Bottom-up closure of a trench with a linear inhibition gradient

Conventions. A long trench has vertical, parallel walls, width w and height H. Height y runs from y = 0 at the floor to y = H at the mouth. N is the number of deposition cycles, treated as a continuous variable until whole cycles are counted. Growth per cycle means the film thickness added to one surface in one cycle. Areas are cross-sections perpendicular to the trench's length. The symbol ln is the natural logarithm.

Problem 1. From inhibitor coverage to the open gap

Before every cycle an inhibitor is renewed on the walls. It blocks the fraction θ(y) = a y/H of the surface sites, with 0 < a < 1. Blocked sites add no film in that cycle, and an unblocked wall grows by gb per cycle. The reactants saturate all free sites at every height. Find the growth per cycle at height y and the open gap after N cycles, with film thickness measured horizontally.

Solution. The free fraction of sites is 1 − θ(y), so the mean growth per cycle is

g(y) = gb (1 − a y/H).

It equals gb at the floor and gb (1 − a) at the mouth. The parameter a is therefore the blocked fraction at the mouth, and also the relative loss of growth there.

The inhibitor profile is the same in every cycle, so each wall carries a film of thickness N g(y). Two walls face each other, and the open gap is

G(y, N) = w − 2 N gb (1 − a y/H).

Where this expression is zero or negative, the two films have met and the trench is closed. The factor 2 counts the two walls.

Problem 2. The closure front

Find the cycle count at which each height closes. Show that closure proceeds from the bottom up, and find the closed height as a function of N.

Solution. Setting G(y, N) = 0 gives the closure count of height y:

Nc(y) = N0 / (1 − a y/H), with N0 = w/(2 gb).

The denominator falls as y rises, so Nc(y) rises with y. A lower level closes before any level above it. The closed part is then one connected piece that starts at y = 0, and the wall films enclose no void.

Solving N = Nc(y) for the height gives the closure front:

yc(N) = (H/a)(1 − N0/N), for N0 ≤ N ≤ N0/(1 − a).

At N = N0 the front is at y = 0. At the upper limit N0/N = 1 − a, so yc = H and the trench is full:

Nfull = N0/(1 − a).

The front takes Nfull − N0 = N0 a/(1 − a) cycles to travel from floor to mouth. Its advance per cycle is the derivative

dyc/dN = H N0/(a N²).

This falls from H/(a N0) at the start to H (1 − a)²/(a N0) at the end. The front slows down because a given step in height costs more additional cycles near the mouth than near the floor.

Problem 3. The opening that remains

For N0 ≤ N ≤ Nfull, find the shape, the depth-to-width ratio and the area of the space still open between the wall films.

Solution. Write n = N/N0. Since 2 N gb = n w, the gap is

G = w [1 − n (1 − a y/H)].

It is linear in y, zero at the front and largest at the mouth. The opening is a triangle standing on its tip. Its width at the mouth is

M = w [1 − n (1 − a)].

The gap widens by n a w/H per unit of height, so the depth of the triangle is M H/(n a w). The ratio of depth to mouth width follows:

depth/M = H/(n a w).

The empty trench has the ratio H/w. At the first closure, n = 1, the ratio has grown by the factor 1/a. As the trench fills, n rises to 1/(1 − a) and the factor falls to (1 − a)/a. A weaker gradient thus leaves a more slender opening, through which the reactants must still saturate the walls if the growth law of Problem 1 is to hold.

The open area is half the product of width and depth:

A = w H [1 − n (1 − a)]² / (2 a n).

At n = 1 it equals a w H/2, and at n = 1/(1 − a) it vanishes.

Problem 4. What a gentle slope means

The wall film is thicker at the bottom, so its surface tilts. Now let g(y) be the growth perpendicular to the present surface, taken at the present height of each surface point. Treat the wall as if it continued below the floor with the same growth law; Problem 5 checks this premise. Find the closure count and compare it with Nc(y).

Solution. Mark a point P on the plane of the original wall at height H/a. Because a < 1, P lies above the mouth. Let Y = H/a − y be the vertical distance below P. The growth law becomes

g = k Y, with k = a gb/H.

Suppose the surface is a straight line through P, tilted by an angle φ from the vertical. A surface point at distance ρ from P has Y = ρ cos φ and moves perpendicular to the line by k ρ cos φ per cycle. This displacement is proportional to ρ, which is the motion of a line turning about P:

dφ/dN = k cos φ.

The original wall is such a line with φ = 0. The surface therefore stays straight and swings about P.

For the tangent of the tilt,

d(tan φ)/dN = k/cos φ = k √(1 + tan² φ).

With φ = 0 at N = 0 the solution is tan φ = sinh(k N). The horizontal film thickness is Y tan φ, and the films meet when it equals w/2:

Y sinh(k N) = w/2.

Define u = w/(2Y), which is the tangent of the tilt at the moment of closure. The definitions of k and Nc give k Nc(y) = u. The closure count for perpendicular growth is then

Np(y) = (1/k) arsinh(u) = Nc(y) · arsinh(u)/u.

The derivative of arsinh(u) is 1/√(1 + u²), which lies between 1 − u²/2 and 1. Integration from 0 to u gives

1 − u²/6 ≤ arsinh(u)/u ≤ 1.

Perpendicular growth closes each level earlier, by a relative amount of at most u²/6. The largest u belongs to the mouth:

uH = a w/[2 H (1 − a)].

A slope is gentle when uH²/6 is small compared with 1. The closure front of Problem 2 then holds to that relative accuracy in the cycle count.

Problem 5. The film on the floor

The floor also grows, with the same law g(y) taken at the present height of the floor film. When does the front of closed walls overtake the floor film, and what is the filled height before and after?

Solution. Let h be the height of the floor film and Yf = H/a − h its distance below the level of P. From dh/dN = k Yf follows dYf/dN = −k Yf, so

h(N) = (H/a)[1 − exp(−k N)].

The walls have closed up to the level at distance Yw = w/[2 sinh(k N)] below P. The two levels coincide when

w/[2 sinh(k N)] = (H/a) exp(−k N).

Multiplying by (a/H) sinh(k N) and using sinh(x) exp(−x) = [1 − exp(−2x)]/2 gives

exp(−2 k N) = 1 − a w/H.

The overtaking count and the height at which it happens are

Nf = −[1/(2k)] ln(1 − a w/H),
hf = (H/a)[1 − √(1 − a w/H)].

This height lies below the mouth if √(1 − a w/H) > 1 − a, which is the condition w < (2 − a) H. Up to Nf the filled height is that of the floor film. After Nf the quantity 1 − exp(−2 k N) exceeds a w/H, so the closed walls stay ahead and set the filled height.

It remains to check the wall that was continued below the floor. In Problem 4 every surface point moves on a circle about P. A point that arrives at mid-trench at distance Y below the level of P started on the wall at distance √(Y² + w²/4) below P. At the overtaking height Y² = (H/a)² − H w/a, so the starting distance squared is

(H/a)² − H w/a + w²/4.

This is smaller than (H/a)² when a w < 4H, which the condition w < (2 − a) H ensures. The starting point therefore lies on the real wall, above the floor. For higher levels Y is smaller and the same conclusion holds. The imagined part of the wall has no influence on the filled height after Nf.

Problem 6. How much gradient protects against a void

Return to horizontal growth as in Problem 2. Let the local growth deviate from the linear law by a factor between 1 − ε and 1 + ε that is fixed at each height, with 0 < ε < 1. How tall can a void become that is trapped below an early closure?

Solution. Take two levels y1 < y2, at distances Y1 > Y2 below P. The upper level can close first only if its growth exceeds that of the lower one. The most favourable case for this has the factor 1 + ε above and 1 − ε below:

(1 + ε) Y2 > (1 − ε) Y1.

The separation y2 − y1 = Y1 − Y2 is then limited by

y2 − y1 < Y1 · 2ε/(1 + ε).

Since Y1 is at most H/a, no void trapped between the wall films can be taller than

Lmax = (H/a) · 2ε/(1 + ε).

A steeper gradient lowers the limit Lmax in proportion to 1/a. The mouth is certain to close after the bottom when Lmax < H, that is, when

a > 2ε/(1 + ε).

Problem 7. SiO₂ in an isolation trench

An isolation trench of width 20 nm and height 200 nm is filled with SiO₂. The gradient is a = 0.2. Assume an uninhibited growth per cycle gb = 0.09 nm and a growth variation ε = 0.01. Find the cycle counts, follow the closure front, and check the gentle slope, the floor film and the void limit. The results are those of this model trench.

Solution.

Step 1: cycle counts. Steps 1 to 3 leave out the growth of the floor, which Step 5 includes. The first contact of the wall films at y = 0 is due at

N0 = w/(2 gb) = 111.1 cycles.

The trench is full at

Nfull = N0/(1 − a) = 138.9 cycles.

In whole cycles, the fill is complete with cycle 139. The front needs 27.8 cycles to travel from floor to mouth. It advances by 9 nm per cycle at the start and by 5.76 nm per cycle at the end.

A stronger inhibition gradient delays closure at the mouth much more than near the floor, while the first contact at y = 0 comes at the same cycle count for every gradient. The figure shows the closure count Nc(y) for a = 0.1, 0.2 and 0.4, with w = 20 nm, H = 200 nm and gb = 0.09 nm held fixed and the growth of the floor left out. Each curve steepens towards the mouth, where the front needs more cycles for the same step in height.

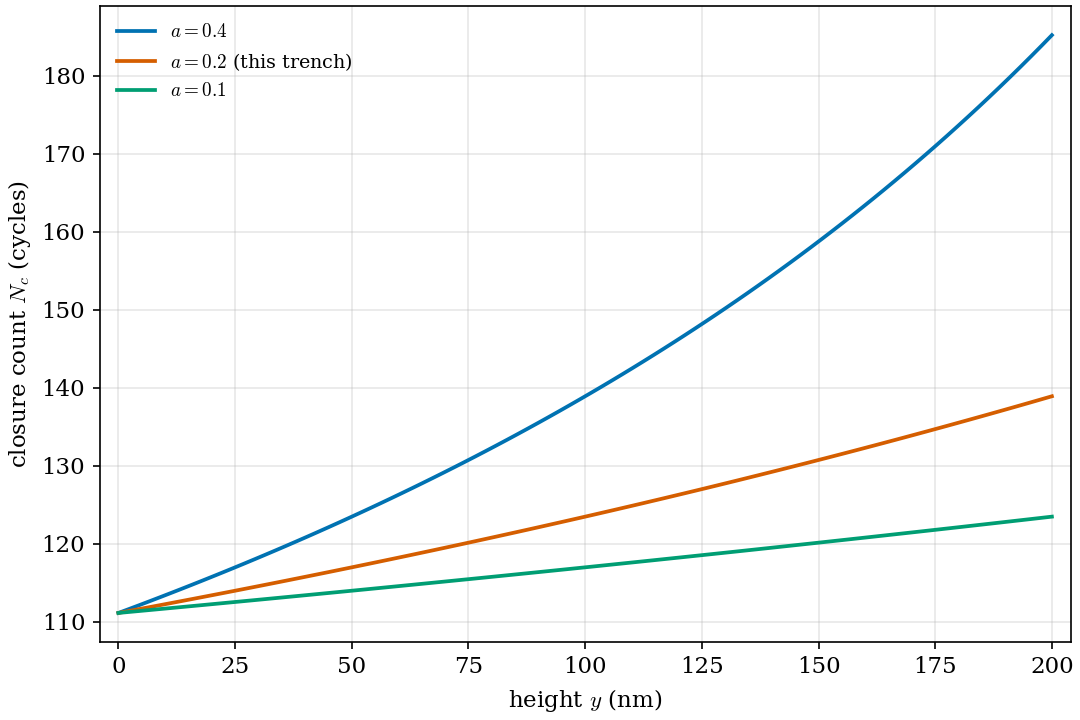

Step 2: the front on its way. The closed height is yc = (H/a)(1 − N0/N), the mouth width is M, and the open area is A = M (H − yc)/2.

N = 115: yc = 33.8 nm, M = 3.44 nm, A = 286 nm²
N = 120: yc = 74.1 nm, M = 2.72 nm, A = 171 nm²
N = 130: yc = 145.3 nm, M = 1.28 nm, A = 35.0 nm²
N = 135: yc = 177.0 nm, M = 0.56 nm, A = 6.45 nm²

The mouth is still open in every line.

Step 3: slenderness. The empty trench has a depth-to-width ratio of 10. At the first closure the triangular opening has the ratio H/(a w) = 50, and just before complete filling it has (1 − a) H/(a w) = 40. The saturation premise of Problem 1 has to be met at these larger ratios.

Step 4: gentle slope. The largest tilt at closure has the tangent uH = 0.0125. The relative shift of the cycle count is at most uH²/6 = 2.6 × 10⁻⁵. With perpendicular growth the trench is full 0.0036 cycles earlier than Nfull. The whole-cycle answer remains 139.

Step 5: floor film. The closed walls overtake the floor film at Nf = 112.2 cycles, at a height of 10.1 nm. Up to this height the floor film sets the filled height, and above it the meeting walls do. All four lines of Step 2 lie beyond Nf, so their yc is the filled height within the gentle-slope approximation.

Step 6: void limit. The assumed variation requires a > 0.0198, which the chosen gradient satisfies. A void trapped between the wall films can be at most Lmax = 19.8 nm tall. The gradient thus secures the order of closure between levels that are farther apart than Lmax.

Result. Within the gentle-slope approximation, the closure front of this trench obeys yc = (H/a)(1 − N0/N), with N0 = 111.1, from Nf = 112.2 cycles onward and reaches the mouth at N0/(1 − a) = 138.9 cycles.